## Why ten Coulomb integrals for Cr³⁺ in a cubic field, and not just A, B, C?

**Question.** I describe Cr³⁺ at a cubic oxide site with Racah's $A$, $B$, $C$. For the differential nephelauxetic effect, the unequal reduction of repulsion in $t_2$ and $e$ orbitals, I am told that there are ten independent integrals. Where does ten come from, and is there a small model that shows it?

---

**Answer.** The smallest model is one site with five real orbitals: $\xi,\eta,\zeta\propto yz,zx,xy$ ($t_2$) and $\theta\propto 2z^2-x^2-y^2$, $\epsilon\propto x^2-y^2$ ($e$). Write $(ab\mid cd)$ for the repulsion between the densities $ab$ and $cd$.

**Counting.** The 15 pair densities split as

$$[E^2]=A_1+E,\quad [T_2^2]=A_1+E+T_2,\quad E\otimes T_2=T_1+T_2,$$

in total $2A_1+2E+T_1+2T_2$. Repulsion is a symmetric, cubic-invariant form on them. By Schur's lemma, an irrep occurring $n$ times contributes one symmetric $n\times n$ matrix, so the count is $3+3+1+3=10$.

**Closed form.** Number the integrals $v_1,\dots,v_{10}$ as in the table below. In normalised combinations such as $(\xi^2+\eta^2+\zeta^2)/\sqrt3$ and $(\theta^2+\epsilon^2)/\sqrt2$ for $A_1$, and with the products $\xi\eta$, $\zeta\theta$, $\zeta\epsilon$ for $T_2$ and $T_1$, the matrices are

$$W_{A_1}=\begin{pmatrix}v_1+2v_2&\sqrt{\tfrac32}(v_6+v_7)\\ \cdot&2v_4+2v_5\end{pmatrix},\quad W_E=\begin{pmatrix}v_1-v_2&\tfrac{\sqrt3}{2}(v_7-v_6)\\ \cdot&2v_5\end{pmatrix},$$

$$W_{T_2}=\begin{pmatrix}v_3&v_{10}\\ \cdot&v_8\end{pmatrix},\quad W_{T_1}=v_9,$$

where dots repeat the upper element. The ten entries fix the ten $v_i$ and vice versa. Any choice of entries is cubic-invariant, so symmetry cannot remove one.

**Full rotation symmetry.** For a pure d shell the densities are $L=0,2,4$, once each, leaving three constants. Represent each orbital by a traceless symmetric $3\times3$ matrix $D_a$ with $\operatorname{tr}D_aD_b=\delta_{ab}$. Then

$$(ab\mid cd)=(A-8B+C)\,\delta_{ab}\delta_{cd}+C(\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})+6B\operatorname{tr}\big(\{D_a,D_b\}\{D_c,D_d\}\big),$$

with $A=F^0-F^4/9$, $B=F^2/49-5F^4/441$, $C=5F^4/63$ in Slater integrals $F^k$.

**Numbers.** Let each orbital have metal weight $p_t$ or $p_e$, and keep only repulsion on the metal. Each orbital in an integral then brings a factor $\sqrt p$. I assume $A=15$ eV, $B=0.1$ eV, $C=0.4$ eV, $p_t=0.95$ and $p_e=0.85$.

| | Integral | Spherical value | Factor | Model (eV) |
|---|---|---|---|---|
| $v_1$ | $(\zeta\zeta\mid\zeta\zeta)$ | $A+4B+3C$ | $p_t^2$ | 14.982 |
| $v_2$ | $(\xi\xi\mid\eta\eta)$ | $A-2B+C$ | $p_t^2$ | 13.718 |
| $v_3$ | $(\xi\eta\mid\xi\eta)$ | $3B+C$ | $p_t^2$ | 0.632 |
| $v_4$ | $(\theta\theta\mid\epsilon\epsilon)$ | $A-4B+C$ | $p_e^2$ | 10.838 |
| $v_5$ | $(\theta\epsilon\mid\theta\epsilon)$ | $4B+C$ | $p_e^2$ | 0.578 |
| $v_6$ | $(\zeta\zeta\mid\theta\theta)$ | $A-4B+C$ | $p_tp_e$ | 12.113 |
| $v_7$ | $(\zeta\zeta\mid\epsilon\epsilon)$ | $A+4B+C$ | $p_tp_e$ | 12.758 |
| $v_8$ | $(\zeta\theta\mid\zeta\theta)$ | $4B+C$ | $p_tp_e$ | 0.646 |
| $v_9$ | $(\zeta\epsilon\mid\zeta\epsilon)$ | $C$ | $p_tp_e$ | 0.323 |
| $v_{10}$ | $(\xi\eta\mid\zeta\theta)$ | $-2\sqrt3\,B$ | $p_t^{3/2}p_e^{1/2}$ | -0.296 |

Three integrals are $t_2$ only, two are $e$ only and five are mixed.

**Comparison.** Any set $A,B,C$ demands $v_5=v_8$. The model gives $v_5/v_8=p_e/p_t=0.895$, so no such set reproduces it. Its ten values depend on four combinations, $p_t^2A$, $p_t^2B$, $p_t^2C$ and $p_e/p_t$; the general cubic form has ten free parameters.

The curves for $v_5$ and $v_8$ meet only at $p_e=p_t$; at smaller $p_e$ the pure $e$ integral $v_5$ lies below the mixed integral $v_8$. Both are plotted against $p_e$, with $p_t=0.95$, $B=0.1$ eV and $C=0.4$ eV held fixed.

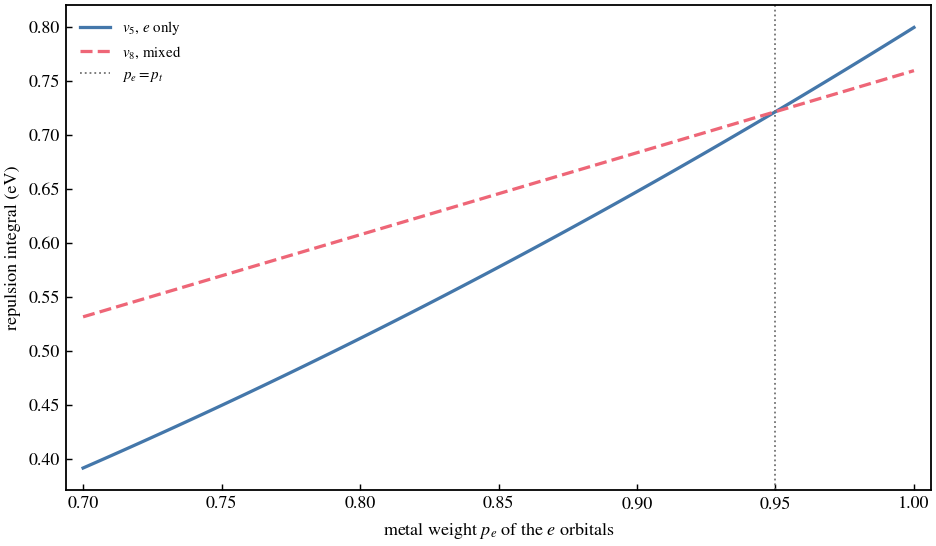

**What a Cr³⁺ spin flip tells you.** Put one electron in each $t_2$ orbital, without spin–orbit coupling or mixing with other configurations. Each pair has exchange energy $-v_3(\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j)$. The sum is $-3v_3$ for $^4A_2$ and $0$ for $^2E$, so

$$E(^2E)-E(^4A_2)=3v_3=p_t^2(9B+3C),$$

which is 1.90 eV in the model. This gap determines $v_3$ and leaves the other nine integrals free.